# Interstitial supersaturation across an oxidizing wafer

An oxidizing front surface injects silicon self-interstitials into a wafer. Some recombine at that same surface, and the rest diffuse through the crystal and recombine at the back. The steady excess at each face follows from one diffusion law and two surface balances.

## Premises and conventions

The coordinate $x$ runs from the front surface, $x=0$, to the back surface, $x=d$. Fluxes are positive toward the back. The excess interstitial concentration is

$$u(x,t)=C_I(x,t)-C_I^*,$$

where $C_I^*$ is the equilibrium concentration at the process temperature. The supersaturation ratio is $S=C_I/C_I^*=1+u/C_I^*$.

The derivation uses these premises:

1. The problem is one-dimensional. The thickness $d$, the diffusivity $D_I$ and $C_I^*$ are constant.
2. Interstitials move by Fickian diffusion, with flux $J=-D_I\,\partial u/\partial x$.
3. The bulk contains no sources or sinks: no recombination with vacancies, no trapping and no clustering.
4. Oxidation generates interstitials at the front at a constant rate $g$ per unit area. This is the gross rate, before surface recombination is subtracted.
5. Each surface removes interstitials at a rate per unit area proportional to the local excess: $s_f u_f$ at the front and $s_b u_b$ at the back. Both velocities are positive.

Here $u_f$ and $u_b$ are the steady values of $u$ at $x=0$ and $x=d$.

## Step 1: The steady profile is linear

Conservation of interstitials in the bulk, with no sources or sinks, gives

$$\frac{\partial u}{\partial t}=-\frac{\partial J}{\partial x}=D_I\frac{\partial^2u}{\partial x^2}.$$

In the steady state the left side is zero, so $u$ is linear in $x$:

$$u(x)=u_f-(u_f-u_b)\frac{x}{d}.$$

The flux is therefore the same at every depth:

$$J=\frac{D_I}{d}(u_f-u_b).$$

## Step 2: Balance at the back

A surface layer of vanishing thickness stores no interstitials, so the flux arriving at the back equals the recombination rate there:

$$\frac{D_I}{d}(u_f-u_b)=s_bu_b.$$

Multiplying by $d/D_I$ and defining the dimensionless number

$$b=\frac{s_bd}{D_I}$$

gives $u_f-u_b=b\,u_b$, and hence

$$u_b=\frac{u_f}{1+b}.$$

The ratio of the two excesses depends on neither the injection rate nor the front recombination velocity.

## Step 3: Balance at the front

The generated flux $g$ divides between front recombination and diffusion into the crystal:

$$g=s_fu_f+J.$$

By Step 2 the diffusing flux is $J=s_bu_b=s_bu_f/(1+b)$. Substitution gives

$$g=u_f\left(s_f+\frac{s_b}{1+b}\right).$$

Solving for $u_f$, and then using the ratio from Step 2,

$$\boxed{u_f=\frac{g(1+b)}{s_f(1+b)+s_b},\qquad
u_b=\frac{g}{s_f(1+b)+s_b}}$$

The supersaturation ratios at the two faces are

$$S_f=1+\frac{u_f}{C_I^*},\qquad S_b=1+\frac{u_b}{C_I^*}.$$

## Step 4: What the result says

The front surface sees the rest of the wafer as a sink with effective velocity

$$s_{\mathrm{eff}}=\frac{s_b}{1+b}=\left(\frac{1}{s_b}+\frac{d}{D_I}\right)^{-1}.$$

The two terms in the bracket are resistances in series: one for recombination at the back, one for diffusion across the wafer. Two limits follow:

- For $s_b\to0$, the back removes nothing, and $u_f=u_b=g/s_f$.
- For $s_b\to\infty$, the back is held at equilibrium. Then $u_b=0$ and $u_f=g/(s_f+D_I/d)$.

Even a perfect sink at the back thus leaves a finite excess at the front, because interstitials must first cross the wafer.

The fraction of generated interstitials that recombine at the back is

$$f_b=\frac{s_bu_b}{g}=\frac{s_b}{s_f(1+b)+s_b}.$$

## Step 5: How long the oxidation must last

The steady result applies once the initial transient has decayed. Let $u_s(x)$ be the steady profile and $w=u-u_s$ the deviation from it. Subtracting the steady equations from the time-dependent ones removes $g$:

$$\frac{\partial w}{\partial t}=D_I\frac{\partial^2w}{\partial x^2},\qquad
D_Iw_x(0)=s_fw(0),\qquad -D_Iw_x(d)=s_bw(d),$$

where $w_x=\partial w/\partial x$. Multiply the diffusion equation by $w$, integrate over the thickness and integrate by parts:

$$\frac12\frac{d}{dt}\int_0^d w^2\,dx=-D_I\int_0^d w_x^2\,dx-s_fw(0)^2-s_bw(d)^2.$$

Every term on the right is zero or negative. Its smallest possible magnitude, for a given $\int w^2dx$, is set by the lowest eigenvalue of the diffusion operator with these boundary conditions. This is the Rayleigh variational theorem for a self-adjoint problem.

To find that eigenvalue, define $a=s_fd/D_I$ and $\xi=x/d$. The function

$$\phi(\xi)=\cos q\xi+\frac{a}{q}\sin q\xi$$

satisfies $\phi''=-q^2\phi$ and the front condition $\phi'(0)=a\phi(0)$. The back condition $\phi'(1)=-b\phi(1)$ requires

$$(q^2-ab)\sin q=(a+b)\,q\cos q.$$

For $0<q<\pi$, division by $(a+b)\,q\sin q$ gives

$$\cot q=\frac{q}{a+b}-\frac{ab}{(a+b)q}.$$

The left side falls with $q$, from $+\infty$ to $-\infty$, while the right side rises. There is therefore one root $q_1$ in this interval, and it is the smallest positive root. Zero and negative eigenvalues are excluded, because the loss terms above cannot all vanish for a nonzero $w$. The lowest decay rate is thus $D_Iq_1^2/d^2$, and

$$\frac{d}{dt}\int_0^d w^2\,dx\le-\frac{2}{\tau}\int_0^d w^2\,dx,\qquad
\tau=\frac{d^2}{D_Iq_1^2}.$$

If the wafer starts at equilibrium, $u=0$ and the initial deviation is $-u_s$. Integrating the inequality and taking the square root gives

$$\frac{w_{\mathrm{rms}}(t)}{u_{s,\mathrm{rms}}}\le e^{-t/\tau},$$

where the root-mean-square values are taken over the thickness. This bound turns "long oxidation" into a condition on $t/\tau$.

## Numerical illustration

Consider a model silicon wafer of full thickness, oxidized on its front at 1150 °C. The transport and surface parameters below are assumed values for this temperature, so the results belong to the model.

| Quantity | Value | Status |
|---|---:|---|
| Thickness $d$ | 700 µm | given |
| Oxidation time $t$ | 14400 s | given |
| Diffusivity $D_I$ | 10⁻⁶ cm²/s | assumed |
| Front recombination velocity $s_f$ | 10⁻⁴ cm/s | assumed |
| Back recombination velocity $s_b$ | 2 × 10⁻⁵ cm/s | assumed |
| Generation rate $g$ | 2 × 10¹¹ cm⁻² s⁻¹ | assumed |
| Equilibrium concentration $C_I^*$ | 10¹⁵ cm⁻³ | assumed |

**Check the time first.** The dimensionless surface numbers are $a=$ 7 and $b=$ 1.40. The eigenvalue condition gives $q_1=$ 1.93, so $\tau=$ 1320 s. After the stated oxidation time, the relative root-mean-square deviation from the steady profile is at most 1.8 × 10⁻⁵. The steady formulas therefore describe this model wafer to within that root-mean-square bound.

**Find the excesses.** The boxed result gives

- front: $u_f=$ 1.85 × 10¹⁵ cm⁻³;
- back: $u_b=$ 7.69 × 10¹⁴ cm⁻³.

**Convert to supersaturation.** Dividing by $C_I^*$ and adding one gives $S_f=$ 2.85 at the front and $S_b=$ 1.77 at the back. The front excess is 2.40 times the back excess, which equals $1+b$.

**Close the balance.** The front removes 1.85 × 10¹¹ cm⁻² s⁻¹ and the back removes 1.54 × 10¹⁰ cm⁻² s⁻¹. Their sum equals $g$. The back accounts for 7.69 % of the total removal, yet its interstitial concentration remains above equilibrium: in this model the oxidation of one face supersaturates the whole thickness.

The back recombination velocity $s_b$ is varied in the plot of the steady ratios $S_f$ and $S_b$, with all other parameters held at their values in the table. For weak back recombination both ratios lie close to 3. As $s_b$ rises past $D_I/d$, the back approaches equilibrium, $S_b=1$, while the front falls only slightly, towards 2.75.

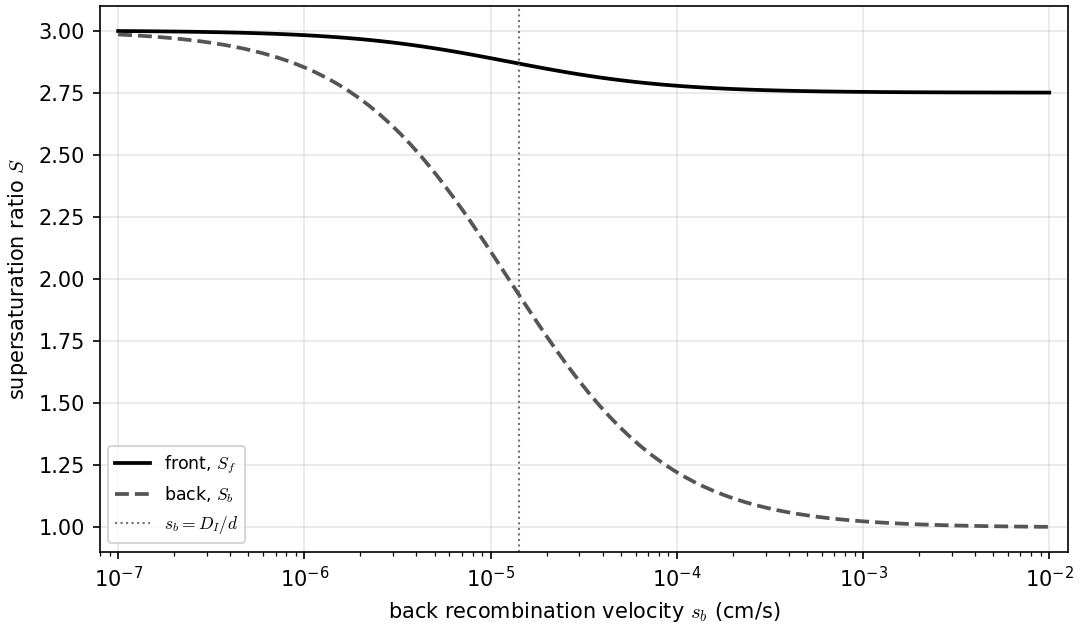

